Two branches of the skeleton functional in the one-point model

The one-point model is a fermion problem without space or time arguments, so its Green's function G, self-energy Σ and vertex are ordinary numbers. We solve the model, invert the map from the bare Green's function G₀ to G, and sum the skeleton series. The series converges for every coupling u > 0, but for uG₀² > 1 its sum is the self-energy of a different problem, whose bare Green's function is 1/(uG₀). The vertex dΣ/dG diverges at uG₀² = 1, where the two branches meet.

1. Premises and conventions

Take four Grassmann variables ψ↑, ψ↓, ψ̄↑, ψ̄↓ and form the pairs n↑ = ψ̄↑ψ↑ and n↓ = ψ̄↓ψ↓. The two pairs commute with each other, and each has square zero. The Grassmann integral ∫ is normalised so that it returns the coefficient of n↑n↓. The action is

S = −a(n↑ + n↓) − u n↑n↓, with a = 1/G₀.   (1)

This equation fixes the sign convention for u. We take G₀ and u to be real and positive.

The partition function and the Green's function, which is the same for both spins, are

Z = ∫ exp(−S),   G = (1/Z) ∫ n↑ exp(−S).   (2)

The self-energy is defined by the Dyson equation

1/G = 1/G₀ − Σ.   (3)

A quantity is called physical when it follows from (1) to (3) at the given G₀. Derivatives with respect to G or G₀ are taken at fixed u, with both spins varied together. We use three dimensionless combinations:

x = uG₀²,   y = uG²,   s = −GΣ.   (4)

Here x is the coupling measured with bare lines, y is the coupling measured with dressed lines, and s is the scaled self-energy.

2. Solution of the model

The three terms of the action commute and each has square zero, so the exponential factorises and terminates:

exp(−S) = (1 + a n↑)(1 + a n↓)(1 + u n↑n↓) = 1 + a(n↑ + n↓) + (a² + u) n↑n↓.

The coefficient of n↑n↓ gives Z = a² + u. After multiplication by n↑, the coefficient of n↑n↓ is a. Hence

G = a/(a² + u) = G₀/(1 + uG₀²).   (5)

At u = 0 this reduces to G₀, which justifies the name of that parameter. Taking the reciprocal gives 1/G = 1/G₀ + uG₀, and comparison with (3) yields

Σ = −uG₀.   (6)

In the variables (4), the physical solution is

y = x/(1 + x)²,   s = x/(1 + x).   (7)

Since (1 + x)² − 4x = (1 − x)², it follows that

1 − 4y = [(1 − x)/(1 + x)]².   (8)

The right side is a square, so y ≤ 1/4 for every x > 0, with equality at x = 1. The dressed coupling therefore stays bounded however large the bare coupling becomes.

3. The inverse map has two branches

To write Σ as a function of G, we must eliminate G₀ from (6). Differentiating (5) gives

dG/dG₀ = (1 − x)/(1 + x)².   (9)

As G₀ grows from zero, G rises to the maximum 1/(2√u) at x = 1 and then falls back towards zero. Each value of G below the maximum is thus reached twice. Clearing the denominator in (5) gives the quadratic equation uG·G₀² − G₀ + G = 0, whose roots are

G₀∓ = [1 ∓ √(1 − 4uG²)]/(2uG).   (10)

Throughout, √ denotes the non-negative root, and the upper sign defines the minus branch. By (8) both roots are real.

The product of the roots is the constant term of the quadratic divided by its leading coefficient, namely 1/u. If one root is the given G₀, the other is therefore

G₀′ = 1/(uG₀), with x′ = uG₀′² = 1/x.   (11)

We call the model with bare function G₀′ and the same u the partner problem. It has the same G as the original problem. The smaller root G₀− is the one with bare coupling at most 1, and the larger root G₀+ is the one with bare coupling at least 1.

The two roots give two self-energies. From (7), s(1 − s) = x/(1 + x)² = y, so that

s = y + s².   (12)

Its solutions, and the self-energies Σ∓ = −uG₀∓ that belong to them, are

s∓ = [1 ∓ √(1 − 4y)]/2,   Σ∓(G) = −s∓/G.   (13)

Because the two values of s add up to 1,

Σ₋(G) + Σ₊(G) = −1/G.   (14)

When u tends to zero at fixed G, Σ₋ tends to zero and Σ₊ tends to −1/G.

4. The skeleton series

A skeleton diagram is a self-energy diagram with no self-energy insertion in any of its lines. By the skeleton decomposition theorem, each self-energy diagram arises in just one way by inserting self-energy parts into the lines of a skeleton. The sum of all skeletons, evaluated with G on every line, therefore reproduces Σ as a formal power series in u. The theorem concerns the coefficients of that series; the value of its sum has to be found separately.

A self-energy diagram of order n has n vertices with four legs each. Two legs are external, and the remaining 4n − 2 are joined into 2n − 1 lines. The skeletons of order n thus add up to a pure number times uⁿG²ⁿ⁻¹, and we can write

Σ_skel = −(1/G) sum(n ≥ 1) cₙyⁿ.   (15)

The coefficients follow without drawing diagrams. Equation (12) holds for the physical solution at every u, so it holds order by order in u. Since y = uG₀² + O(u²), a power series in y that vanishes order by order in u has all its coefficients zero. We may therefore insert s = sum(n ≥ 1) cₙyⁿ into (12) and compare powers of y:

c₁ = 1,   cₙ = sum(k = 1 to n − 1) cₖcₙ₋ₖ for n ≥ 2.   (16)

This recurrence determines each coefficient from the earlier ones, so it has a single solution. The function s₋(y) is analytic at y = 0, vanishes there and satisfies (12). Its Taylor coefficients consequently obey (16) and are the cₙ. The binomial series for the square root in (13) gives

cₙ = (2n − 2)!/[n!(n − 1)!].   (17)

These are the Catalan numbers 1, 1, 2, 5 and so on, and the skeleton series begins

Σ_skel = −uG − u²G³ − 2u³G⁵ − 5u⁴G⁷ − …   (18)

The plus branch cannot be represented by (15), because s₊ equals 1 at y = 0 while every diagram carries at least one factor u.

5. Convergence for every u > 0

From (17), cₙ₊₁/cₙ = 2(2n − 1)/(n + 1), which tends to 4. By the ratio test the series converges for y < 1/4 and diverges for y > 1/4. Equation (8) places the physical G inside the radius of convergence for all x ≠ 1, and on its boundary for x = 1.

To treat the boundary, define bₙ = (2n)!/[4ⁿ(n!)²], with b₀ = 1. Then bₙ = bₙ₋₁(2n − 1)/(2n), so bₙ₋₁ − bₙ = bₙ₋₁/(2n). Equation (17) can be written as cₙ/4ⁿ = bₙ₋₁/(4n), which is half of this difference. The partial sums at y = 1/4 therefore telescope:

sum(n = 1 to N) cₙ/4ⁿ = (1 − b_N)/2.   (19)

Stirling's formula gives b_N ≈ 1/√(πN) for large N, so the partial sums tend to 1/2, which is s₋ at y = 1/4. The skeleton series thus converges to s₋(y) on the whole interval 0 ≤ y ≤ 1/4.

The same identity bounds the truncation error. Let s_N be the sum of the first N terms. Each omitted term is (4y)ⁿcₙ/4ⁿ, with (4y)ⁿ ≤ (4y)^(N+1), and by (19) the omitted cₙ/4ⁿ add up to b_N/2. Hence

0 < s₋ − s_N ≤ (4y)^(N+1) b_N/2.   (20)

For x ≠ 1 the error falls at least geometrically with N. At x = 1 the upper bound is attained, and the error falls as 1/(2√(πN)).

6. The value of the sum

Now insert the physical G into the series. By (8),

√(1 − 4y) = |1 − x|/(1 + x).

For x ≤ 1 this gives s₋ = x/(1 + x), which is the physical value in (7). For x > 1 the absolute value reverses the sign of 1 − x, and s₋ = 1/(1 + x). Multiplying by −1/G = −(1 + x)/G₀, we obtain the central result:

Σ_skel = −uG₀ = Σ for x ≤ 1,
Σ_skel = −1/G₀ = −uG₀′ = Σ/x for x > 1.   (21)

For x > 1 the series converges to the self-energy of the partner problem. The reason is that its input consists of u and G, which the two problems share. It returns the same number for both, and that number belongs to the problem with the smaller bare coupling. The physical self-energy passes from the minus branch to the plus branch at x = 1.

The physical self-energy and the skeleton sum coincide up to x = 1 and then part: plotted as s = −GΣ against x, the physical curve rises on towards 1, while the skeleton sum turns back at s = 1/2 and falls as 1/(1 + x). The sums of the first two and the first ten terms, also evaluated with the physical G, approach the full skeleton sum from below. They converge most slowly at x = 1, and at large x they converge rapidly to the unphysical value.

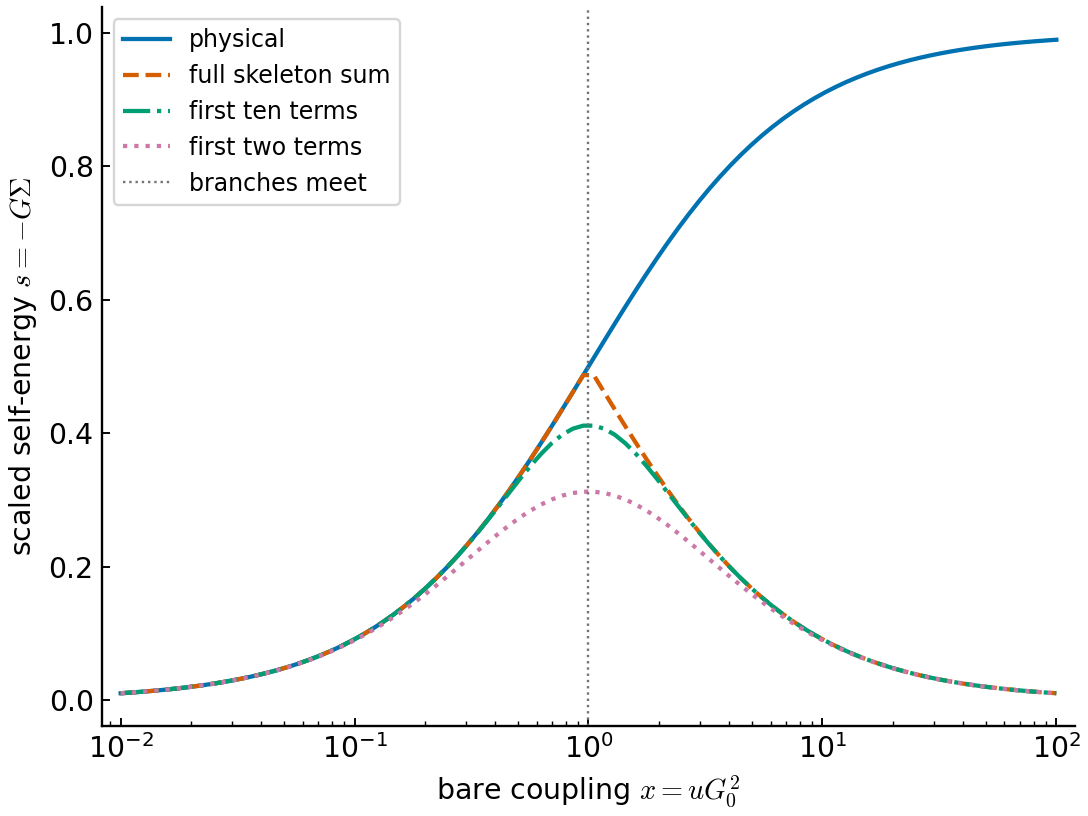

Three consequences follow.

First, convergence of the skeleton series does not establish that its sum is physical. For large x, equation (7) makes y small, so the bound (20) falls rapidly with N, while (21) shows that the sum is too small in magnitude by the factor 1/x. The expansion of (5) in bare lines behaves differently: it is the geometric series G₀(1 − x + x² − …), which diverges for x ≥ 1.

Second, a self-consistent calculation cannot reach the physical solution for x > 1. Suppose that some positive trial G, with y ≤ 1/4, solves (3) with Σ_skel in place of Σ. Then 1/G₀ = (1 − s₋)/G, and (12) gives

x = y/(1 − s₋)² = s₋/(1 − s₋).

Since s₋ ≤ 1/2, this requires x ≤ 1. For x > 1 the Dyson equation closed with the summed skeleton series has no positive solution at all.

Third, the physical self-energy can be recovered once the branch is known. For x > 1, equation (14) gives Σ = −1/G − Σ_skel. Choosing between this formula and Σ = Σ_skel requires information beyond u and G, for instance the value of x.

7. The two branches of the functional

Define the Luttinger–Ward functional per spin, Φ, through

−(1/2) ln Z = ln G − GΣ + Φ.

From Z = a²(1 + x) and G = 1/[a(1 + x)] we find ZG² = 1/(1 + x) = 1 − s. Solving the definition for Φ gives Φ = −(1/2) ln(ZG²) + GΣ. As a function of G it therefore has the two branches

Φ∓(G) = −(1/2) ln(1 − s∓) − s∓.   (22)

To show that each branch generates its own self-energy, differentiate (22) with respect to s and (12) with respect to G, using dy/dG = 2y/G = 2s(1 − s)/G:

dΦ/ds = −(1 − 2s)/[2(1 − s)],
ds/dG = 2s(1 − s)/[G(1 − 2s)].

For y < 1/4 we have s ≠ 1/2, and the product of these expressions is

dΦ∓/dG = −s∓/G = Σ∓.   (23)

The branch Φ₋ vanishes at u = 0, and its derivative is the series (18), so it is the functional that the skeleton diagrams define. The two branches meet at y = 1/4, where both values of s equal 1/2.

8. The vertex

The irreducible vertex is Γ = dΣ/dG. Along the physical solution dΣ/dG₀ = −u by (6), and division by (9) gives

Γ = −u(1 + x)²/(1 − x).   (24)

For small x this tends to −u, the derivative of the first term of (18). It goes to −∞ as x approaches 1 from below, and to +∞ as x approaches 1 from above.

To interpret the divergence, define the response χ = −dG/da. Differentiating a = 1/G + Σ with respect to G gives the Bethe–Salpeter equation of the model, and differentiating (5) with respect to a gives its solution:

1/χ = 1/G² − Γ,   χ = (a² − u)/(a² + u)² = G²(1 − x).   (25)

The vertex diverges because the response passes through zero, at the point where the map from G₀ to G ceases to be locally invertible. The quantities Z, G, Σ and χ are all smooth functions of G₀ and u there.

For x > 1 the differentiated skeleton series gives the vertex of the partner problem. Replacing x by 1/x in (24) yields

Γ_skel = −u(1 + x)²/[x(x − 1)] = −Γ/x.   (26)

On this side the skeleton vertex is negative and the physical vertex is positive.

9. A single-site model of a Mott oxide

Consider a model oxide with one orbital per metal site, at half filling, with on-site repulsion U. Energies are measured from the Fermi level. We make two further premises.

The first is that an electron sees the electrons of opposite spin as frozen. Each site independently holds such an electron with fixed probability 1/2, so the local level is +U/2 or −U/2 with equal weight.

The second is that the sites form a Bethe lattice of infinite coordination, whose band at U = 0 is a semicircle of half-width 2t. For this lattice the surroundings act on a site through the hybridisation t²g, where g is the averaged local Green's function.

At the imaginary energy iω, with ω > 0, the bare function g₀ of the site and the averaged function g then satisfy

1/g₀ = iω − t²g,
g = (1/2)[1/(1/g₀ − U/2) + 1/(1/g₀ + U/2)].   (27)

At temperature T the positive Matsubara energies are ωₙ = (2n + 1)πk_BT, with n = 0, 1, 2 and so on. The model is symmetric about the Fermi level, so its density of states per spin ρ(ε) is even. The spectral representation then gives g = −iG, where G is the integral of ρ(ε)ω/(ω² + ε²) over ε. Thus G is positive, and it tends to πρ(0) as ω → 0 when ρ is continuous at zero.

Write also g₀ = −iG₀, so that 1/g₀ = ia. The second line of (27) becomes g = −ia/(a² + U²/4), which is (5) with

u = U²/4.

The self-energy of the site is 1/g₀ − 1/g = iΣ. The frozen potential does not couple different frequencies, so each frequency is a one-point model. In particular, the expansion of the site self-energy in U² at fixed g is the series (18), multiplied by i.

The first line of (27) becomes a = ω + t²G. Inserting (5) and dividing by a gives

ω/a + t²/(a² + u) = 1.   (28)

The left side decreases strictly from infinity to zero as a increases, so there is one positive root.

The limit ω → 0 locates the transition. For u < t², equation (28) requires a² > t² − u. Then ω/a tends to zero, a tends to √(t² − u), and ρ(0) = √(t² − u)/(πt²) is positive: the model is a metal. For u > t², equation (28) gives ω/a > 1 − t²/u, so a and G tend to zero with ω. Then ρ(0) = 0, which we take as the definition of the insulator. The Mott transition of the model lies at U_c = 2t.

The branch is decided by x = u/a². The condition x > 1 means that the root lies below √u, and hence that the left side of (28) is less than 1 at a = √u. Solving this inequality for ω gives

ω < ω*, with ω* = U/2 − t²/U.   (29)

The skeleton series gives the unphysical branch at all positive frequencies below ω*, and the vertex diverges at ω*. Such frequencies exist when U exceeds U_b = √2 t. Since U_b < U_c, the change of branch sets in within the metal. In the insulator, as ω → 0, the physical Σ = −u/a diverges while Σ_skel = −a tends to zero.

10. Numerical illustration

Let the site stand for a metal site in an oxide of the V₂O₃ kind. We use an assumed hopping scale t = 0.5 eV and three assumed repulsions: U = 0.5 eV (case A), 0.9 eV (case B) and 1.5 eV (case C). All results below belong to this model and are not properties of V₂O₃.

The thresholds are U_b = 0.707 eV and U_c = 1 eV. Case A is a metal below U_b, case B is a metal between U_b and U_c, and case C is an insulator. At T = 300 K the lowest Matsubara energy is ω₀ = 0.0812 eV.

For each case we solve (28) at ω₀ for a, and obtain G, Σ and Γ from (5), (6) and (24). We then insert that G into the skeleton series and add its first hundred terms.

Quantity | A | B | C
a (eV) | 0.487 | 0.351 | 0.142
G (1/eV) | 1.62 | 1.08 | 0.244
x | 0.263 | 1.65 | 27.8
4y | 0.660 | 0.940 | 0.134
Physical Σ (eV) | −0.128 | −0.578 | −3.95
Skeleton sum (eV) | −0.128 | −0.351 | −0.142
Physical Γ (eV²) | −0.135 | 2.19 | 17.4

In all three cases 4y < 1, so the series converges. In case A we have x < 1: the sum reproduces the physical self-energy and the vertex is negative. In cases B and C we have x > 1: the sum reproduces −a, as (21) requires, and the physical vertex is positive. The skeleton sum is then a fraction 0.607 of the physical self-energy in the metal B, and a fraction 0.0360 in the insulator C.

Equation (29) gives ω* = 0.172 eV in case B and ω* = 0.583 eV in case C. The number of positive Matsubara energies on the unphysical branch is therefore 1 in the metal B and 4 in the insulator C. At ω₀, the plus-branch formula −1/G − Σ_skel turns the two skeleton sums into −0.578 eV and −3.95 eV, which are the physical self-energies on the two sides of the Mott transition.